\section{Faradaic thickness law for a Co--W--P cap}

A cobalt--tungsten--phosphorus cap deposited from Co(II), W(VI) and P(I) thickens at the rate
\begin{equation}
v=\frac{i\,V}{F\,(2x_{\mathrm{Co}}+6x_{\mathrm{W}}+x_{\mathrm{P}})} .
\label{eq:law}
\end{equation}
Here $i$ is the partial current density that reduces the three elements, $V$ is the film volume per mole of atoms, $x_k$ are atomic fractions and $F$ is the Faraday constant. The derivation balances the electrons of each reduction, converts atom fluxes to current, and converts the same fluxes to volume.

\subsection{Premises and conventions}

\begin{enumerate}
\item The film consists of Co, W and P atoms and is electrically neutral. Its atomic fractions obey
\begin{equation}
x_{\mathrm{Co}}+x_{\mathrm{W}}+x_{\mathrm{P}}=1 .
\label{eq:norm}
\end{equation}
\item Cobalt enters from Co(II), tungsten from W(VI) as tungstate, and phosphorus from P(I) as hypophosphite. Deposited atoms stay in the film.
\item The electrons for these reductions pass through the film surface. Cathodic partial current densities are counted as positive magnitudes, so $i>0$ during growth.
\item The surface is flat and growth is uniform over its area $A$. The thickness $h$ is measured along the surface normal, and $v=\mathrm{d}h/\mathrm{d}t$.
\item $V$ is the film volume, including any pores, divided by the moles of atoms in it. Material does not change its volume after it has been deposited.
\item The current of hydrogen evolution is counted separately as $i_{\mathrm{H}}$ and is not part of $i$.
\end{enumerate}

The index $k$ runs over Co, W and P. The molar flux $J_k$ is the number of moles of element $k$ added to the film per unit area and time, and $J=\sum_k J_k$ is the total flux of atoms.

\subsection{Electrons per atom}

Let $z_k$ be the number of electrons needed to turn one source ion of element $k$ into one atom of the neutral film. Charge conservation fixes it. For cobalt,
\begin{equation}
\mathrm{Co^{2+}}+2e^-\rightarrow \mathrm{Co},\qquad z_{\mathrm{Co}}=2 .
\label{eq:co}
\end{equation}
A ligand that is bound to Co(II) in the bath and released unchanged appears with the same charge on both sides, so it leaves $z_{\mathrm{Co}}$ as it is.

For tungstate in alkaline solution, write the reaction with unknown coefficients:
\begin{equation}
\mathrm{WO_4^{2-}}+a\,\mathrm{H_2O}+b\,e^-\rightarrow \mathrm{W}+c\,\mathrm{OH^-} .
\label{eq:wansatz}
\end{equation}
The balances of oxygen, hydrogen and charge are
\begin{equation}
4+a=c,\qquad 2a=c,\qquad -2-b=-c .
\label{eq:wbalance}
\end{equation}
The first two give $a=4$ and $c=8$. The third then gives $b=6$, so that
\begin{equation}
\mathrm{WO_4^{2-}}+4\,\mathrm{H_2O}+6e^-\rightarrow \mathrm{W}+8\,\mathrm{OH^-},\qquad z_{\mathrm{W}}=6 .
\label{eq:w}
\end{equation}

For hypophosphite the same form of reaction is
\begin{equation}
\mathrm{H_2PO_2^-}+a\,\mathrm{H_2O}+b\,e^-\rightarrow \mathrm{P}+c\,\mathrm{OH^-} ,
\label{eq:pansatz}
\end{equation}
with the balances
\begin{equation}
2+a=c,\qquad 2+2a=c,\qquad -1-b=-c .
\label{eq:pbalance}
\end{equation}
Subtracting the first from the second gives $a=0$. Hence $c=2$ and $b=1$:
\begin{equation}
\mathrm{H_2PO_2^-}+e^-\rightarrow \mathrm{P}+2\,\mathrm{OH^-},\qquad z_{\mathrm{P}}=1 .
\label{eq:p}
\end{equation}

These counts compare the source ion with the neutral film. Intermediates that are formed and consumed between the two cancel from the sum of the reaction steps. A shift of electron density from one element to another inside the film leaves the film neutral, so it does not change the total count either.

\subsection{From atom flux to current}

One mole of electrons carries a charge of magnitude $F$. Adding $J_k$ moles of element $k$ per unit area and time therefore takes the partial current density
\begin{equation}
i_k=z_kFJ_k .
\label{eq:partial}
\end{equation}
The current density of film formation is the sum
\begin{equation}
i=\sum_k i_k=F\,(2J_{\mathrm{Co}}+6J_{\mathrm{W}}+J_{\mathrm{P}}) .
\label{eq:sum}
\end{equation}
The layer being deposited contains the elements in the ratio of their fluxes, so
\begin{equation}
x_k=\frac{J_k}{J},\qquad J_k=x_kJ .
\label{eq:comp}
\end{equation}
Inserting this in \eqref{eq:sum} gives
\begin{equation}
i=FJ\bar z,\qquad \bar z=2x_{\mathrm{Co}}+6x_{\mathrm{W}}+x_{\mathrm{P}} .
\label{eq:zbar}
\end{equation}
The quantity $\bar z$ is the mean number of electrons per deposited atom. Solving for the total flux gives
\begin{equation}
J=\frac{i}{F\bar z} .
\label{eq:flux}
\end{equation}

\subsection{From atom flux to thickness}

During the time $\mathrm{d}t$ the area $A$ receives $AJ\,\mathrm{d}t$ moles of atoms. They occupy the volume $VAJ\,\mathrm{d}t$. Uniform growth on a flat surface makes this volume equal to $A\,\mathrm{d}h$:
\begin{equation}
A\,\mathrm{d}h=VAJ\,\mathrm{d}t .
\label{eq:volume}
\end{equation}
Dividing by $A\,\mathrm{d}t$ gives
\begin{equation}
v=VJ .
\label{eq:vj}
\end{equation}
Substituting \eqref{eq:flux} yields $v=iV/(F\bar z)$, which is the law \eqref{eq:law}. The units agree: $i/F$ is in $\mathrm{mol\,m^{-2}\,s^{-1}}$, and multiplication by $V$ in $\mathrm{m^3\,mol^{-1}}$ gives $\mathrm{m\,s^{-1}}$.

\subsection{How composition enters}

Equation \eqref{eq:norm} allows cobalt to be eliminated from $\bar z$:
\begin{equation}
\bar z=2(1-x_{\mathrm{W}}-x_{\mathrm{P}})+6x_{\mathrm{W}}+x_{\mathrm{P}}
=2+4x_{\mathrm{W}}-x_{\mathrm{P}} .
\label{eq:reduced}
\end{equation}
Replacing a cobalt atom by tungsten costs four more electrons, and replacing it by phosphorus saves one. The two effects cancel when
\begin{equation}
x_{\mathrm{P}}=4x_{\mathrm{W}} .
\label{eq:cancel}
\end{equation}
On this line the alloy needs two electrons per atom, as pure cobalt does. At equal $i$ and equal $V$, a film with more phosphorus than this grows faster than the two-electron count predicts, and a film with less grows more slowly.

\subsection{Atomic fractions and current fractions}

The share of element $k$ in the current can differ from its share of the atoms. From \eqref{eq:partial}, \eqref{eq:comp} and \eqref{eq:zbar}, the current fraction is
\begin{equation}
f_k=\frac{i_k}{i}=\frac{z_kx_k}{\bar z} .
\label{eq:fraction}
\end{equation}
Dividing by $z_k$ and summing over the elements gives, with \eqref{eq:norm},
\begin{equation}
\sum_k\frac{f_k}{z_k}=\frac{1}{\bar z}\sum_kx_k=\frac{1}{\bar z} .
\label{eq:harmonic}
\end{equation}
When the partial currents are the known quantities, the growth rate is therefore
\begin{equation}
v=\frac{iV}{F}\left(\frac{f_{\mathrm{Co}}}{2}+\frac{f_{\mathrm{W}}}{6}+f_{\mathrm{P}}\right) .
\label{eq:lawf}
\end{equation}
Atomic fractions thus belong with the arithmetic mean of $z_k$, and current fractions with the harmonic mean.

Mixing the two rules gives an error of definite sign. Let $\tilde z=\sum_kz_kf_k$ be the arithmetic mean taken with current fractions. Equation \eqref{eq:fraction} gives
\begin{equation}
\tilde z-\bar z=\frac{1}{\bar z}\left(\sum_kz_k^2x_k-\bar z^2\right)
=\frac{1}{\bar z}\sum_kx_k(z_k-\bar z)^2\geq 0 .
\label{eq:variance}
\end{equation}
The second equality follows by expanding the square and using $\sum_kx_k=1$ and $\sum_kz_kx_k=\bar z$. Using $\tilde z$ in place of $\bar z$ therefore underestimates the rate whenever the film contains atoms with different $z_k$.

The plot below shows $\bar z$ and $\tilde z$ against the tungsten content for a film with an assumed phosphorus content of 10 at.\% and cobalt as the remainder. The mean $\bar z$ crosses the two-electron count at 2.5 at.\% W, where \eqref{eq:cancel} is satisfied. The mean $\tilde z$ lies above $\bar z$ over the whole range, and the gap widens as tungsten is added.

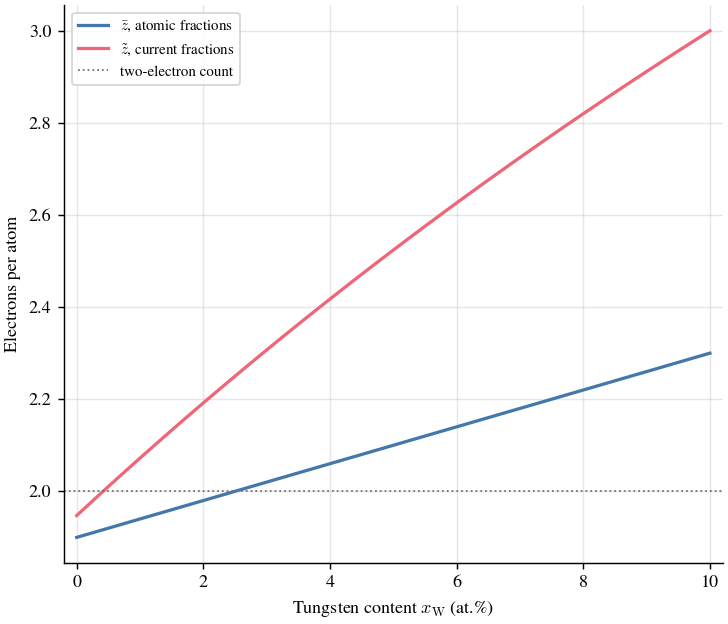

\subsection{Films with a composition gradient}

Equation \eqref{eq:law} holds at each instant with the composition and molar volume of the layer being added. An integrated form needs no constant composition. Let $N_k=\int J_k\,\mathrm{d}t$ be the moles of element $k$ per unit area after the whole deposition, and let $N=\sum_kN_k$. Integrating \eqref{eq:sum} over time gives the charge per unit area
\begin{equation}
q=\int i\,\mathrm{d}t=F\,(2N_{\mathrm{Co}}+6N_{\mathrm{W}}+N_{\mathrm{P}}) .
\label{eq:charge}
\end{equation}
Define the film averages $\langle x_k\rangle=N_k/N$ and $\langle V\rangle=h/N$, where $h$ is the final thickness. Then $N_k=\langle x_k\rangle N$ and $N=h/\langle V\rangle$, so
\begin{equation}
h=\frac{q\,\langle V\rangle}{F\,(2\langle x_{\mathrm{Co}}\rangle+6\langle x_{\mathrm{W}}\rangle+\langle x_{\mathrm{P}}\rangle)} .
\label{eq:integrated}
\end{equation}
The averages are taken over the atoms of the film. They coincide with averages over time if $J$ is constant.

\subsection{Current balance without an external circuit}

In this subsection the film is connected to no external circuit, its potential is steady, and hypophosphite oxidation supplies all the electrons. The oxidation is
\begin{equation}
\mathrm{H_2PO_2^-}+3\,\mathrm{OH^-}\rightarrow \mathrm{HPO_3^{2-}}+2\,\mathrm{H_2O}+2e^- .
\label{eq:ox}
\end{equation}
Both sides carry the charge $-4$ and contain five oxygen and five hydrogen atoms. Hydrogen evolution,
\begin{equation}
2\,\mathrm{H_2O}+2e^-\rightarrow \mathrm{H_2}+2\,\mathrm{OH^-} ,
\label{eq:h2}
\end{equation}
is taken as the one cathodic reaction besides film formation. With no net current, the anodic magnitude $i_{\mathrm{a}}$ equals the sum of the cathodic magnitudes:
\begin{equation}
i_{\mathrm{a}}=i+i_{\mathrm{H}} .
\label{eq:mixed}
\end{equation}
If $\varepsilon=i/i_{\mathrm{a}}$ is the fraction of the electrons that form the film, the thickness law becomes
\begin{equation}
v=\frac{\varepsilon\,i_{\mathrm{a}}V}{F\bar z} .
\label{eq:eff}
\end{equation}
Putting $i_{\mathrm{a}}$ in place of $i$ in \eqref{eq:law} would count the electrons of hydrogen evolution as film.

The same balance gives the hypophosphite demand. Oxidation consumes $i_{\mathrm{a}}/(2F)=J\bar z/(2\varepsilon)$ moles per unit area and time, and incorporation consumes $x_{\mathrm{P}}J$. Per mole of film atoms the total is
\begin{equation}
r=x_{\mathrm{P}}+\frac{\bar z}{2\varepsilon} .
\label{eq:demand}
\end{equation}

\subsection{Molar volume from density}

Let $m_k$ be the atomic masses, $N_{\mathrm{A}}$ the Avogadro constant and $\rho$ the film mass divided by the film volume of premise 5. One mole of film atoms has the mass
\begin{equation}
\bar M=N_{\mathrm{A}}\,(x_{\mathrm{Co}}m_{\mathrm{Co}}+x_{\mathrm{W}}m_{\mathrm{W}}+x_{\mathrm{P}}m_{\mathrm{P}}) ,
\label{eq:mass}
\end{equation}
and therefore the volume
\begin{equation}
V=\frac{\bar M}{\rho} .
\label{eq:vol}
\end{equation}
The mass gained per unit area and time is $\rho v=i\bar M/(F\bar z)$. The density cancels from it.

\subsection{Numerical illustration: a cap with 2 at.\% W}

The model film contains 2 at.\% W and an assumed 10 at.\% P, which leaves 88 at.\% Co. Its density is assumed to be 8.5 g\,cm$^{-3}$, and the film-forming current density is assumed to be 0.5 mA\,cm$^{-2}$. The atomic masses are 58.933 amu for Co, 183.84 amu for W and 30.974 amu for P. The time to grow a cap of 10 nm is sought.

Equation \eqref{eq:zbar} gives $\bar z=$ 1.98 electrons per atom. Equation \eqref{eq:mass} gives $\bar M=$ 58.6 g\,mol$^{-1}$, and \eqref{eq:vol} then gives $V=$ 6.90 cm$^3$\,mol$^{-1}$. The thickness law yields
\begin{equation}
v=\frac{iV}{F\bar z}=0.181\ \mathrm{nm\,s^{-1}} .
\label{eq:num}
\end{equation}
The cap takes $t=h/v=$ 55.4 s and a film-forming charge of 277 C\,m$^{-2}$.

The current divides among the elements according to \eqref{eq:fraction}:
\begin{center}
\begin{tabular}{lccc}
Element & $z_k$ & Atomic share (\%) & Current share (\%) \\
\hline
Co & 2 & 88 & 88.9 \\
W & 6 & 2 & 6.06 \\
P & 1 & 10 & 5.05
\end{tabular}
\end{center}

Tungsten takes a larger share of the current than of the atoms. The phosphorus content lies above the cancellation value $4x_{\mathrm{W}}$, which is 8 at.\%. Counting two electrons for every atom would therefore underestimate the rate, here by 1.0 \%. Weighting $z_k$ with the current shares would give $\tilde z=$ 2.19 and underestimate the rate by 9.7 \%. With the correct count, the model cap reaches 10 nm after 55.4 s.